# Appendix: Melt depth from transient conductance

## Statement and conventions

A strip of lightly doped bulk silicon, of length $l$ and width $b$, is melted by a laser pulse to a uniform depth $d$. The melt has uniform resistivity $r$. The strip lies in series with a load $R$ across a source of fixed voltage $V_b$. With $V$ the load voltage that the melt alone sets up, the depth is

$$
d=\frac{r\,l\,V}{b\,R\,(V_b-V)},\qquad 0<V<V_b. \tag{1}
$$

"The melt alone" means that the photocurrent through the solid has been subtracted. The two derivations treat the circuit without it, and the section on the photocurrent then shows how $V$ follows from the recorded voltage.

The coordinate $x$ runs along the strip, from the electrode at the source ($x=0$) to the electrode at the load ($x=l$). The coordinate $y$ runs across the width from $0$ to $b$, and $z$ runs into the strip from the surface, $z=0$, to the melt front, $z=d$. The potential $\varphi$ is counted from the grounded end of the load, so that $\varphi=V_b$ at $x=0$ and $\varphi=V$ at $x=l$. Current is positive when it flows from the source through the strip into the load.

The following premises hold for both derivations:

- The melt fills the box $0<x<l$, $0<y<b$, $0<z<d$, and obeys Ohm's law with a resistivity independent of field and position.
- Each electrode covers a whole end face of the melt and is an equipotential. Contact resistance is zero.
- No current crosses the other four faces of the melt.
- At each instant the potentials have the steady values that belong to the depth at that instant. Displacement currents and induced voltages are set to zero.
- The voltmeter across the load draws no current, and $R$ contains all resistance in series with the strip.

## First derivation: field equation and circuit law

In the steady state charge conservation requires $\nabla\cdot\mathbf J=0$. Ohm's law reads $\mathbf J=-\nabla\varphi/r$. Since $r$ is uniform, the two together give Laplace's equation in the melt,

$$
\nabla^2\varphi=0. \tag{2}
$$

The potential is fixed on the two end faces, and its normal derivative vanishes on the other four. The function

$$
\varphi(x)=V_b-(V_b-V)\,\frac{x}{l} \tag{3}
$$

satisfies (2) and all six boundary conditions. By the uniqueness theorem for Laplace's equation with these boundary conditions, it is the potential in the melt.

The current density therefore points along $x$ and has the uniform value

$$
J_x=-\frac1r\frac{\partial\varphi}{\partial x}=\frac{V_b-V}{r\,l}. \tag{4}
$$

Integration over the cross-section gives the current through the melt,

$$
I=\int_0^b\!dy\int_0^d\!dz\,J_x=\frac{b\,d\,(V_b-V)}{r\,l}. \tag{5}
$$

Strip and load are in series, so the same current passes through the load, where $I=V/R$. Equating the two expressions gives

$$
\frac{V}{R}=\frac{b\,d\,(V_b-V)}{r\,l}, \tag{6}
$$

and division by $b(V_b-V)/(r\,l)$, which is positive, gives (1).

## Second derivation: least heat

This derivation starts from the theorem of least heat. In a steady system of ohmic conductors with positive, field-independent resistivities and no internal sources of voltage, whose outer terminals are held at fixed potentials, the actual potential gives the smallest Joule heat among all continuous trial potentials with the same terminal values.

Here the fixed terminals are the source electrode, at $V_b$, and the grounded end of the load, at $0$. The potential $U$ of the electrode between strip and load is free. For a trial potential $\varphi$ with $\varphi=V_b$ at $x=0$ and $\varphi=U$ at $x=l$, the heat released per unit time in melt and load is

$$
P[\varphi,U]=\frac1r\int_0^l\!dx\int_0^b\!dy\int_0^d\!dz\,|\nabla\varphi|^2+\frac{U^2}{R}. \tag{7}
$$

**Minimum at fixed $U$.** Along any line of constant $y$ and $z$ the potential changes by $U-V_b$. The Cauchy–Schwarz inequality then gives

$$
(V_b-U)^2=\left(\int_0^l\frac{\partial\varphi}{\partial x}\,dx\right)^2\le l\int_0^l\left(\frac{\partial\varphi}{\partial x}\right)^2dx. \tag{8}
$$

Since $|\nabla\varphi|^2\ge(\partial\varphi/\partial x)^2$, integration of (8) over the cross-section $b\,d$ yields

$$
\frac1r\int|\nabla\varphi|^2\,dx\,dy\,dz\;\ge\; g\,(V_b-U)^2,\qquad g=\frac{b\,d}{r\,l}. \tag{9}
$$

A potential linear in $x$ and independent of $y$ and $z$ turns both inequalities into equalities. The bound is therefore reached, and the least heat at fixed $U$ is

$$
p(U)=g\,(V_b-U)^2+\frac{U^2}{R}. \tag{10}
$$

**Minimum over $U$.** Completing the square gives

$$
p(U)=\frac{1+gR}{R}\left(U-\frac{gR\,V_b}{1+gR}\right)^2+\frac{g\,V_b^2}{1+gR}. \tag{11}
$$

The factor before the square is positive, so the minimum lies where the bracket vanishes. The load voltage is

$$
V=\frac{gR\,V_b}{1+gR}. \tag{12}
$$

Multiplication by $1+gR$ and collection of the terms in $gR$ give $gR\,(V_b-V)=V$. With $g=b\,d/(r\,l)$ this is

$$
\frac{b\,d\,R}{r\,l}=\frac{V}{V_b-V}, \tag{13}
$$

which is (1).

## Subtraction of the photocurrent

Let $V_m$ be the recorded load voltage, and let $I_p>0$ be the photocurrent through the solid at the same instant and the same strip voltage $V_b-V_m$. The photocurrent runs from electrode to electrode beside the melt current, without crossing the melt front. The dark current of the lightly doped solid is set to zero. The readings satisfy $RI_p<V_m<V_b$.

The load carries the total current $V_m/R$, so the melt carries $V_m/R-I_p$. The conductance of the melt is this current divided by the strip voltage. It does not depend on voltage, and therefore has the same value in the circuit without photocurrent:

$$
\frac{V}{R(V_b-V)}=\frac{V_m-RI_p}{R(V_b-V_m)}. \tag{14}
$$

Solving for $V$ gives the corrected load voltage, and inserting (14) in (1) gives the depth directly from the readings:

$$
V=V_b\,\frac{V_m-RI_p}{V_b-RI_p},\qquad
d=\frac{r\,l\,(V_m-RI_p)}{b\,R\,(V_b-V_m)}. \tag{15}
$$

The corrected voltage differs from the plain difference $V_m-RI_p$, because removing the photocurrent also raises the voltage across the strip. If the plain difference is put in place of $V$ in (1), the resulting depth $d'$ obeys

$$
\frac{d'}{d}=\frac{V_b-V_m}{V_b-V_m+RI_p}<1, \tag{16}
$$

so the depth comes out too small. If the photocurrent is left in and $V_m$ itself is put in place of $V$, the numerator in (15) is replaced by the larger $V_m$, and the depth comes out too large.

## Numerical example

A model strip has $l=$ 1 mm and $b=$ 0.1 mm, with an assumed melt resistivity $r=$ 8 × 10⁻⁷ Ω m. The circuit has $R=$ 50 Ω and $V_b=$ 10 V. The readings at one instant are $V_m=$ 4 V and $I_p=$ 4 mA.

| Voltage used as $V$ in (1) | Value (V) | Depth (nm) |
|---|---|---|
| corrected voltage from (15) | 3.878 | 101.3 |
| plain difference $V_m-RI_p$ | 3.800 | 98.06 |
| recorded voltage $V_m$ | 4.000 | 106.7 |

The first row is the melt depth of the model. It is proportional to the assumed resistivity.

The depth from the corrected voltage is compared in the figure with the depths from the plain difference and from the recorded voltage, as the photocurrent $I_p$ varies at fixed $V_m=$ 4 V, $V_b=$ 10 V and $R=$ 50 Ω, with $l$, $b$ and $r$ as in the example. The three depths coincide at $I_p=0$. As $I_p$ grows, the corrected depth falls linearly, the plain difference gives a smaller depth, and the recorded voltage gives a constant depth that is increasingly too large.

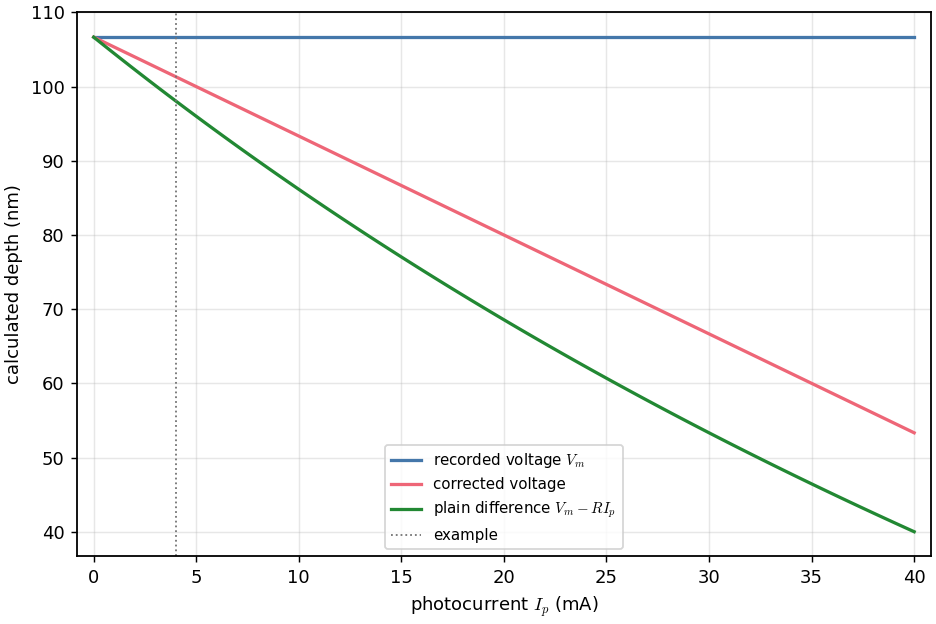

The effect of a small error in the corrected voltage follows from the derivative of (1) at fixed $r$, $l$, $b$, $R$ and $V_b$:

$$
\frac{V}{d}\,\frac{\partial d}{\partial V}=\frac{V_b}{V_b-V}. \tag{17}
$$

In the example this factor is 1.63, so to first order a small relative error in $V$ enters the depth multiplied by that number.

## What each route assumes

Both routes use the premises listed at the start: a box-shaped ohmic melt of uniform resistivity, equipotential end faces without contact resistance, insulated side faces, and steady potentials at each instant. Both apply to the circuit from which the photocurrent has been removed by (15).

**The first route** assumes local charge conservation in the melt, the uniqueness theorem for Laplace's equation, and equality of the currents in strip and load. It finds the field first and obtains the depth from a balance of currents.

**The second route** assumes the theorem of least heat, with its conditions of linear conductors, no internal sources of voltage and fixed terminal potentials. It solves no field equation and sets up no balance of currents. The linear potential emerges as the one that reaches the lower bound (9), and the load voltage as the position of the minimum of (10).